# The three-spin exchange-only qubit: encoded Hamiltonian and gap

Three electrons occupy three dots in a row, one electron per dot, each in a single nondegenerate orbital. Their spins are coupled by two nearest-neighbour Heisenberg exchanges:

$$
H=J_{12}\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+J_{23}\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right),\qquad J_{12},J_{23}\ge 0 .
$$

**Conventions.** The spin operators $\mathbf S_i$ are dimensionless, with eigenvalues $\pm\tfrac12$ along any axis, so each $J$ is an energy. Kets list the spins in the order 1, 2, 3. The total spin is $\mathbf S=\mathbf S_1+\mathbf S_2+\mathbf S_3$, with quantum numbers $S$ and $M$. A uniform magnetic field adds $E_Z S^z$, with the same Zeeman energy $E_Z$ for all three spins. The model has no other terms.

The aim is to reduce $H$ to a $2\times2$ matrix, read off its level splitting, and find what each exchange does to the encoded qubit. At each pause, write down your prediction before you read the solution.

## Problem 1. What does one exchange do to a pair?

Write $J_{12}(\mathbf S_1\cdot\mathbf S_2-\tfrac14)$ in terms of a projector.

**Pause and predict.** Two spins form a singlet or a triplet. Which of them does a positive $J_{12}$ shift, and by how much?

### Solution

Let $S_{12}$ be the total spin of the pair. Squaring $\mathbf S_1+\mathbf S_2$ gives

$$
\mathbf S_1\cdot\mathbf S_2=\tfrac12\left[S_{12}(S_{12}+1)-\tfrac32\right].
$$

The singlet, $S_{12}=0$, has the value $-\tfrac34$. The triplet, $S_{12}=1$, has the value $+\tfrac14$. After subtraction of $\tfrac14$ these become $-1$ and $0$, so

$$
J_{12}\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)=-J_{12}P_{12},
$$

where $P_{12}$ projects onto the singlet of spins 1 and 2. The exchange lowers the singlet by $J_{12}$ and leaves the triplet at zero. The same argument for spins 2 and 3 gives

$$
H=-J_{12}P_{12}-J_{23}P_{23}.
$$

The three-spin problem is now a problem about two projectors. The next step is to find the space in which they act.

## Problem 2. Where does the qubit live?

Find an orthonormal basis of the states with $S=\tfrac12$ and $M=+\tfrac12$. Choose it so that $P_{12}$ is diagonal.

**Pause and predict.** Three product states have $M=+\tfrac12$. How many independent combinations of them have $S=\tfrac12$?

### Solution

Each product $\mathbf S_i\cdot\mathbf S_j$ is unchanged by a common rotation of all spins. It therefore commutes with every component of $\mathbf S$, and $H$ conserves both $S$ and $M$.

A general state with $M=+\tfrac12$ is

$$
|\psi\rangle=a\,|{\uparrow\uparrow\downarrow}\rangle+b\,|{\uparrow\downarrow\uparrow}\rangle+c\,|{\downarrow\uparrow\uparrow}\rangle .
$$

The raising operator $S^+=S^x+iS^y$ turns each term into $|{\uparrow\uparrow\uparrow}\rangle$:

$$
S^+|\psi\rangle=(a+b+c)\,|{\uparrow\uparrow\uparrow}\rangle .
$$

A state with $M=\tfrac12$ has $S=\tfrac12$ exactly when $S^+$ annihilates it. The condition is $a+b+c=0$, one equation for three coefficients, so there are two independent states.

For the first, take the singlet of spins 1 and 2 with spin 3 up, that is $(a,b,c)=(0,1,-1)/\sqrt2$:

$$
|0\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2}.
$$

The second must be orthogonal to it, which requires $b=c$. Together with $a+b+c=0$ this gives $(a,b,c)=(2,-1,-1)/\sqrt6$:

$$
|1\rangle=\frac{2\,|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6}.
$$

Interchanging spins 1 and 2 interchanges $b$ and $c$, so $|1\rangle$ is symmetric in this pair. Spins 1 and 2 form a triplet in it, and $P_{12}|1\rangle=0$.

The lowering operator $S^-$ maps these two states to an orthonormal pair with $M=-\tfrac12$. Because $S^-$ commutes with $H$, the exchange matrix is the same there. The Zeeman term adds $E_Z M$ to both levels at fixed $M$ and cancels from their splitting.

## Problem 3. What is the encoded Hamiltonian?

Let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices in the basis $|0\rangle,|1\rangle$, with $\sigma_z|0\rangle=|0\rangle$. Express $H$ through them.

**Pause and predict.** The first exchange is diagonal in this basis. Can the second be diagonal as well?

### Solution

At $M=+\tfrac12$, a singlet on spins 1 and 2 leaves spin 3 up. The projector $P_{12}$ thus has a single state in its range, and

$$
P_{12}=|0\rangle\langle0|=\tfrac12(1+\sigma_z).
$$

Likewise $P_{23}=|s\rangle\langle s|$, where spin 1 is up and spins 2 and 3 form a singlet:

$$
|s\rangle=\frac{|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle}{\sqrt2}.
$$

Its coefficients add to zero, so it lies in the encoded space. The overlaps are

$$
\langle0|s\rangle=\frac{-1}{\sqrt2\,\sqrt2}=-\frac12,\qquad
\langle1|s\rangle=\frac{2+1}{\sqrt6\,\sqrt2}=\frac{\sqrt3}{2}.
$$

Hence $|s\rangle=-\tfrac12|0\rangle+\tfrac{\sqrt3}{2}|1\rangle$. Both components are nonzero, so the second exchange is not diagonal. Its projector is

$$
P_{23}=\begin{pmatrix}\tfrac14&-\tfrac{\sqrt3}{4}\\[2pt]-\tfrac{\sqrt3}{4}&\tfrac34\end{pmatrix}
=\tfrac12\left(1-\tfrac12\sigma_z-\tfrac{\sqrt3}{2}\sigma_x\right).
$$

Insert both projectors into $H=-J_{12}P_{12}-J_{23}P_{23}$:

$$
\boxed{\,H=-\frac{J_{12}+J_{23}}2-\frac12\left(J_{12}-\frac{J_{23}}2\right)\sigma_z+\frac{\sqrt3}{4}J_{23}\,\sigma_x\,}
$$

As a matrix this reads

$$
H=\begin{pmatrix}-J_{12}-\tfrac14J_{23}&\tfrac{\sqrt3}{4}J_{23}\\[2pt]\tfrac{\sqrt3}{4}J_{23}&-\tfrac34J_{23}\end{pmatrix}.
$$

## Problem 4. How far apart are the two levels?

Find the splitting $\Delta$ of the two encoded levels for arbitrary $J_{12}$ and $J_{23}$.

**Pause and predict.** Start with $J_{12}$ alone and turn on a small $J_{23}$. Does the splitting grow or shrink?

### Solution

Define two unit vectors in the order $(x,y,z)$:

$$
\mathbf n_{12}=(0,0,1),\qquad \mathbf n_{23}=\left(-\tfrac{\sqrt3}{2},0,-\tfrac12\right).
$$

The encoded Hamiltonian then takes the form

$$
H=-\frac{J_{12}+J_{23}}2-\frac12\,\mathbf b\cdot\boldsymbol\sigma,\qquad \mathbf b=J_{12}\mathbf n_{12}+J_{23}\mathbf n_{23}.
$$

Since $(\mathbf b\cdot\boldsymbol\sigma)^2=|\mathbf b|^2$, the traceless matrix $\mathbf b\cdot\boldsymbol\sigma$ has the eigenvalues $\pm|\mathbf b|$. The splitting is therefore $\Delta=|\mathbf b|$. With $\mathbf n_{12}\cdot\mathbf n_{23}=-\tfrac12$,

$$
\boxed{\,\Delta=\sqrt{J_{12}^2+J_{23}^2-J_{12}J_{23}}\,}
$$

and the two levels are

$$
E_\pm=-\frac{J_{12}+J_{23}}2\pm\frac\Delta2 .
$$

To settle the prediction, complete the square:

$$
\Delta^2=\left(J_{23}-\tfrac12J_{12}\right)^2+\tfrac34J_{12}^2 .
$$

At fixed $J_{12}>0$ the splitting first shrinks, with slope $\partial\Delta/\partial J_{23}=-\tfrac12$ at $J_{23}=0$. It reaches its minimum $\tfrac{\sqrt3}{2}J_{12}$ at $J_{23}=\tfrac12J_{12}$ and then grows. It returns to $J_{12}$ when the exchanges are equal. The splitting vanishes when both exchanges vanish and at no other point.

The splitting $\Delta$, in units of the fixed exchange $J_{12}>0$, is plotted against the ratio $J_{23}/J_{12}$. The curve dips to its minimum at $J_{23}/J_{12}=\tfrac12$, regains its starting value at equal exchanges and rises above it beyond that point.

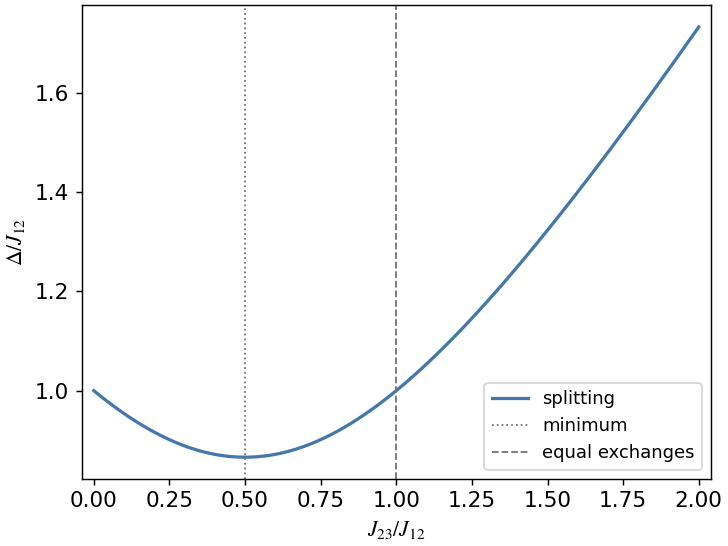

## Problem 5. Which rotations do the exchanges generate?

Switch on one exchange at a time for a duration $t$. Find the rotation axes, the angle between them, and the set of gates that sequences of such pulses can reach.

**Pause and predict.** The two axes lie in one plane of the Bloch sphere. Can pulses about them still produce a rotation about the perpendicular axis, $y$?

### Solution

Write a rotation by angle $\theta$ about $\mathbf n$ as $R_{\mathbf n}(\theta)=\exp(-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2)$. With $J_{12}$ alone, the evolution operator is

$$
e^{-iHt/\hbar}=e^{iJ_{12}t/2\hbar}\,\exp\left(\frac{iJ_{12}t}{2\hbar}\,\mathbf n_{12}\cdot\boldsymbol\sigma\right)=e^{iJ_{12}t/2\hbar}\,R_{\mathbf n_{12}}\left(-\frac{J_{12}t}{\hbar}\right).
$$

The same expression with index 23 holds for the other exchange. A negative angle about $\mathbf n$ is a positive angle about $-\mathbf n$. Reversing both vectors leaves the angle between them unchanged, so the directed axes enclose

$$
\arccos\left(\mathbf n_{12}\cdot\mathbf n_{23}\right)=\arccos\left(-\tfrac12\right)=\frac{2\pi}{3},
$$

which is 120 degrees.

For the perpendicular direction, compute the commutator of the two generators:

$$
[\mathbf n_{12}\cdot\boldsymbol\sigma,\ \mathbf n_{23}\cdot\boldsymbol\sigma]
=-\tfrac{\sqrt3}{2}[\sigma_z,\sigma_x]=-i\sqrt3\,\sigma_y .
$$

The two generators and their commutator span $\sigma_x$, $\sigma_y$ and $\sigma_z$, so they generate the whole Lie algebra su(2). The group SU(2) is connected, and each of its elements is then a finite product of rotations about the two axes.

Such a product may call for rotations of either sense, while a pulse with $J>0$ turns in one sense. This is no restriction: a turn by $2\pi$ multiplies the state by $-1$, a global phase, so a rotation by $\theta$ can be replaced by one by $\theta-2\pi$. Pulses of the two exchanges therefore reach every single-qubit gate up to a global phase, including rotations about $y$.

## Problem 6. What changes when both exchanges are equal?

Set $J_{12}=J_{23}=J>0$. Find the levels and eigenstates, then follow the state $|0\rangle$ in time.

**Pause and predict.** The chain is now symmetric under interchange of spins 1 and 3. If spins 1 and 2 start as a singlet, where is the singlet after half a period?

### Solution

The gap formula gives $\Delta=\sqrt{J^2+J^2-J^2}=J$. The levels are

$$
E_-=-\tfrac32J,\qquad E_+=-\tfrac12J .
$$

The direction of $\mathbf b$ is the unit vector

$$
\mathbf n=\mathbf n_{12}+\mathbf n_{23}=\left(-\tfrac{\sqrt3}{2},0,\tfrac12\right),
$$

which makes an angle $\pi/3$ with each of the two exchange axes. The eigenstates of $K=\mathbf n\cdot\boldsymbol\sigma$ are

$$
|-\rangle=\tfrac{\sqrt3}{2}|0\rangle-\tfrac12|1\rangle=\frac{-|{\uparrow\uparrow\downarrow}\rangle+2|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6},
$$

$$
|+\rangle=\tfrac12|0\rangle+\tfrac{\sqrt3}{2}|1\rangle=\frac{|{\uparrow\uparrow\downarrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2}.
$$

The labels follow the energies $E_\mp$. The lower state has $K=+1$ and is symmetric in spins 1 and 3. The upper state has $K=-1$ and is antisymmetric in them. In the encoded space, $K$ is therefore the operator that swaps spins 1 and 3.

With $H=-J-\tfrac12JK$ and $K^2=1$, the evolution operator is

$$
U(t)=e^{iJt/\hbar}\left[\cos\frac{Jt}{2\hbar}+iK\sin\frac{Jt}{2\hbar}\right].
$$

Start in $|0\rangle$ and use $\langle0|K|0\rangle=\tfrac12$. The probability of a singlet on spins 1 and 2 is

$$
p_{12}(t)=\cos^2\frac{Jt}{2\hbar}+\tfrac14\sin^2\frac{Jt}{2\hbar}=1-\tfrac34\sin^2\frac{Jt}{2\hbar}.
$$

The swap gives $K|0\rangle=\tfrac12|0\rangle-\tfrac{\sqrt3}{2}|1\rangle=-|s\rangle$. The probability of a singlet on spins 2 and 3 follows from $|\langle0|KU|0\rangle|^2$:

$$
p_{23}(t)=\tfrac14\cos^2\frac{Jt}{2\hbar}+\sin^2\frac{Jt}{2\hbar}=\tfrac14+\tfrac34\sin^2\frac{Jt}{2\hbar}.
$$

At $Jt/\hbar=\pi$ the evolution operator is $U=-iK$, a swap of spins 1 and 3 up to a phase. The singlet has moved from the pair 1, 2 to the pair 2, 3, and $p_{23}=1$. At the same moment $p_{12}=\tfrac14$, because the two singlet states are not orthogonal.

## Problem 7. The GaAs triple dot with equal exchanges

Model a GaAs triple dot by the three-spin Hamiltonian, with an assumed exchange $J=$ 0.001 meV on both links. Find the qubit frequency and the time of the swap. Then let the exchanges drift apart by $\pm\delta$, with an assumed ratio $\delta/J=$ 0.1.

**Pause and predict.** One exchange rises by $\delta$ and the other falls by $\delta$. Does the gap change in proportion to $\delta$?

### Solution

In this model the host material enters through the value of $J$. The numbers below follow from the assumed exchange and are results of the model.

**Frequency.** The gap equals $J$, so the qubit frequency is $J/h=$ 0.242 GHz. One full period lasts $h/J=$ 4.14 ns. Relative to the $S=\tfrac32$ level, the levels at fixed $M$ are:

| Level | Energy | Energy divided by $h$ (GHz) |
|---|---|---|
| $S=\tfrac12$, lower | $-\tfrac32J$ | −0.363 |
| $S=\tfrac12$, upper | $-\tfrac12J$ | −0.121 |
| $S=\tfrac32$ | $0$ | 0 |

The last row follows from Problem 1: an $S=\tfrac32$ state is symmetric in every pair, so both singlet projectors give zero.

**Swap.** A singlet prepared on dots 1 and 2 evolves as follows:

| Time (ns) | $p_{12}$ | $p_{23}$ |
|---|---|---|
| 0 | 1 | $\tfrac14$ |
| 1.03 | $\tfrac58$ | $\tfrac58$ |
| 2.07 | $\tfrac14$ | 1 |

The swap of spins 1 and 3 is complete after $h/(2J)=$ 2.07 ns.

**Drift.** Put $J_{12}=J+\delta$ and $J_{23}=J-\delta$ into the gap formula:

$$
\Delta=\sqrt{(J+\delta)^2+(J-\delta)^2-(J+\delta)(J-\delta)}=\sqrt{J^2+3\delta^2}.
$$

The term linear in $\delta$ is absent. Geometrically, $\mathbf b=J(\mathbf n_{12}+\mathbf n_{23})+\delta(\mathbf n_{12}-\mathbf n_{23})$, and the sum and difference of two unit vectors are perpendicular. The drift adds to $\mathbf b$ at a right angle, so its first-order effect is to tilt the rotation axis.

For the assumed ratio, the frequency moves from 0.242 GHz to 0.245 GHz, an increase of 1.49 percent. If both exchanges instead rise by the same fraction 0.1, the gap rises by 10 percent, because $\Delta$ is proportional to a common scale factor of the exchanges. The opposite drift changes the frequency less than the common one.

At equal exchanges, the encoded qubit thus has the gap $\Delta=J$, and this gap is stationary against an antisymmetric change of the two exchanges.